# Kinks in a Rydberg chain swept into the $\mathbb Z_2$ phase

## Problem

An open chain of $N=$ 51 $^{87}$Rb atoms is modelled by two levels per atom, the ground state $|0\rangle$ and a Rydberg state $|1\rangle$. With $r_j=|1\rangle\langle1|$ and $X_j=|0\rangle\langle1|+|1\rangle\langle0|$ on atom $j$, the rotating-frame Hamiltonian is

$$H=\frac{\hbar\Omega}{2}\sum_jX_j-\sum_j\hbar\Delta_jr_j+V\sum_jr_jr_{j+1}.$$

Assume unitary evolution, a nearest-neighbour interaction $V/h=$ 4 MHz and a spacing $a=$ 8 µm; the results are this model's. The detunings are held at $\hbar\Delta_j=V$, with $V/2$ on the two end atoms. The chain starts in its ground state at $t=-T$. The Rabi frequency falls as $\Omega=-\Omega_0t/T$ until $t=0$, with $\Omega_0/2\pi=$ 8 MHz and $T=$ 2 µs. A kink is a bond whose two atoms are in the same state.

**(a)** Find the mean final number of kinks, assigning to each bond the slow-ramp density of the infinite chain.

**(b)** Compare the kink spacing with the Kibble–Zurek freeze-out length.

**(c)** Find the ramp duration that leaves 2 kinks on average.

## Solution, in margin comments

**Where the Ising chain comes from.** Share the detuning terms among the bonds and put $Z_j=2r_j-1$. Each bond then contributes

$$V\left[r_jr_{j+1}-\tfrac12(r_j+r_{j+1})\right]=\tfrac V4(Z_jZ_{j+1}-1).$$

With the Pauli operators $\sigma^z_j=(-1)^jZ_j$ and $\sigma^x_j=-X_j$, and a constant dropped,

$$H=-J\sum_j\left(\sigma^z_j\sigma^z_{j+1}+g\,\sigma^x_j\right),\qquad J=\frac V4,\qquad g=\frac{2\hbar\Omega}{V}=-\frac{t}{\tau_Q}.$$

The two ferromagnetic ground states at $g=0$ are the $\mathbb Z_2$ patterns with the Rydberg atoms on the odd or on the even sites, and a kink has $\sigma^z_j\sigma^z_{j+1}=-1$.

**The quench time is the time per unit of $g$.** The ramp starts at $g_0=2\hbar\Omega_0/V=$ 4, so $\tau_Q=T/g_0=$ 0.500 µs. With $J/\hbar=$ 6.28 µs$^{-1}$, the dimensionless quench time is $A=J\tau_Q/\hbar=$ 3.14.

**Why the chain splits into two-level systems.** To reach the infinite chain, take a ring of even length $L\to\infty$. The Jordan–Wigner transformation to fermions $c_j$ gives

$$\sigma^x_j=1-2c_j^\dagger c_j,\qquad \sigma^z_j\sigma^z_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}).$$

The initial state has even fermion parity, which $H$ conserves. The wave numbers, in units of $1/a$, are then $k=\pm\pi/L,\pm3\pi/L,\ldots$ Fermions are created in pairs $(k,-k)$. In the basis (pair occupied, pair empty), with a phase absorbed and a constant dropped, each $k>0$ has

$$H_k=2J\begin{pmatrix}g-\cos k&\sin k\\ \sin k&\cos k-g\end{pmatrix}.$$

Its eigenvalues are $\pm\varepsilon_k$, where

$$\varepsilon_k=2J\sqrt{(g-1)^2+4g\sin^2(k/2)}.$$

The upper level holds two quasiparticles of energy $\varepsilon_k$ each. The gap closes at $k=0$, $g=1$, that is at $\Omega/2\pi=$ 2 MHz.

**Where the exponent comes from.** Put $s=\sqrt{2A}\,(\cos k-g)$ and $b=\sqrt{2A}\,\sin k$. Since $ds/dt=\sqrt{2A}/\tau_Q$, the Schrödinger equation becomes

$$i\frac{d\psi}{ds}=\begin{pmatrix}-s&b\\ b&s\end{pmatrix}\psi .$$

For a passage from $s=-\infty$ to $+\infty$ that starts in the lower level, the Landau–Zener formula gives the excitation probability

$$p_k=e^{-\pi b^2}=e^{-2\pi A\sin^2k}.$$

**Which modes cross.** The avoided crossing lies at $g=\cos k$, so modes with $k>\pi/2$ do not reach it. They keep $\varepsilon_k\ge2J$ and follow adiabatically in the slow-ramp limit $A\gg1$. Applying the formula to them would add a false peak at $k=\pi$ and double the density. The excited modes have $k$ of order $k_c=(2\pi A)^{-1/2}\ll1$, so

$$p_k\simeq\exp\left(-\frac{2\pi J\tau_Qk^2}{\hbar}\right).$$

**Why a finite ramp serves.** For these modes $b$ is of order one, while $s$ runs from about $-\sqrt{2A}\,(g_0-1)$ to $\sqrt{2A}$. Both ends recede to infinity as $A$ grows at fixed $g_0>1$. Here $k_c=$ 0.225, and solving the two-level equation over the given ramp yields $p_{k_c}=$ 0.380, against the limiting value $e^{-1}=$ 0.368.

**Why quasiparticles count kinks.** At $g=0$ the energy above the ground state is $2J$ per kink and also $2J$ per quasiparticle, so the two numbers are equal. Each excited pair supplies two, and the wave numbers are $2\pi/L$ apart. The density per bond is

$$n=\frac2L\sum_{k>0}p_k\simeq\frac1\pi\int_0^\infty e^{-2\pi Ak^2}dk=\frac1{2\pi}\left(\frac{2J\tau_Q}{\hbar}\right)^{-1/2}.$$

**Answer (a).** The density is $n=$ 0.0635 per bond. The 50 bonds carry $K=(N-1)\,n=$ 3.17 kinks on average, at a mean spacing $a/n=$ 126 µm.

**What the freeze-out argument gives.** Let $\delta=|g-1|$, with a correlation length $\xi\propto\delta^{-\nu}$ and a gap $\varepsilon_0\propto\delta^{z\nu}$. Freeze-out is defined by equating the response time $\hbar/\varepsilon_0$ to the time $\tau_Q\delta$ left before the critical point. Hence

$$\hat\delta\propto\tau_Q^{-1/(1+z\nu)},\qquad \hat\xi\propto\tau_Q^{\nu/(1+z\nu)}.$$

Near the transition $\varepsilon_k\simeq2J\sqrt{\delta^2+k^2}$. Thus $\varepsilon_0=2J\delta$, and the balance $k=\delta$ defines $\xi=a/\delta$, so $\nu=z=1$. The condition $\hbar/(2J\hat\delta)=\tau_Q\hat\delta$ gives $\hat\xi=a\sqrt{2A}$.

**Answer (b).** The freeze-out length is $\hat\xi=$ 20.1 µm, and $a/n=2\pi\hat\xi$. Both lengths grow as $\tau_Q^{1/2}$; the sum over modes supplies the factor $2\pi$.

**Answer (c).** At fixed $\Omega_0$ and $V$, $K\propto T^{-1/2}$. A mean of $K'=$ 2 kinks therefore requires $T'=T\,(K/K')^2=$ 5.04 µs.

Only long waves are excited, and the peak of $p_k$ at $k=0$ narrows as the ramp is lengthened from $T=$ 2 µs to $T'=$ 5.04 µs at fixed $\Omega_0$ and $V$. The area under each slow-ramp Gaussian is $\pi n$, so this narrowing is the drop from 3.17 to 2 kinks. The Landau–Zener expression $e^{-2\pi A\sin^2k}$, drawn for the given ramp, stays close to its Gaussian up to $k=\pi/2$; its second peak at $k=\pi$ is false, because those modes never reach their avoided crossing.

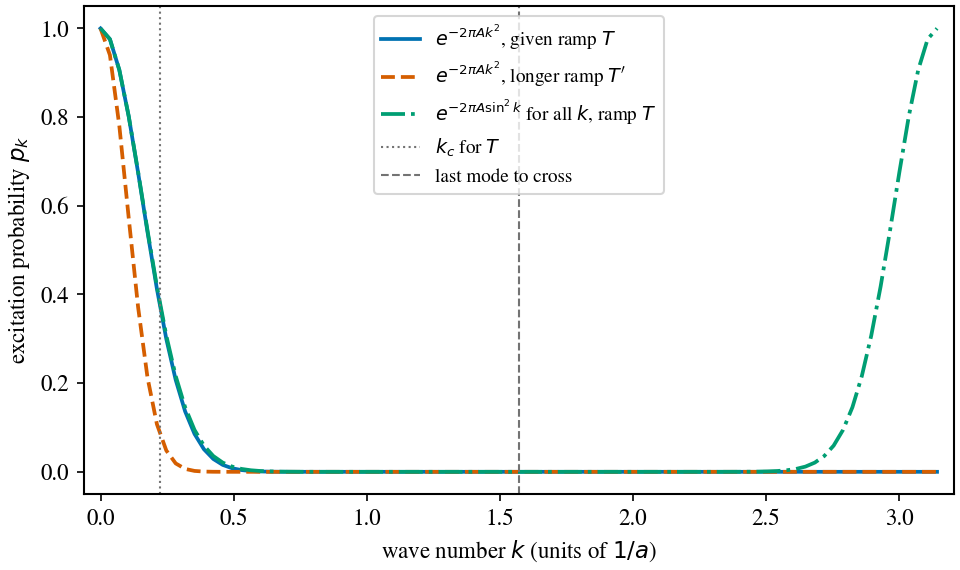

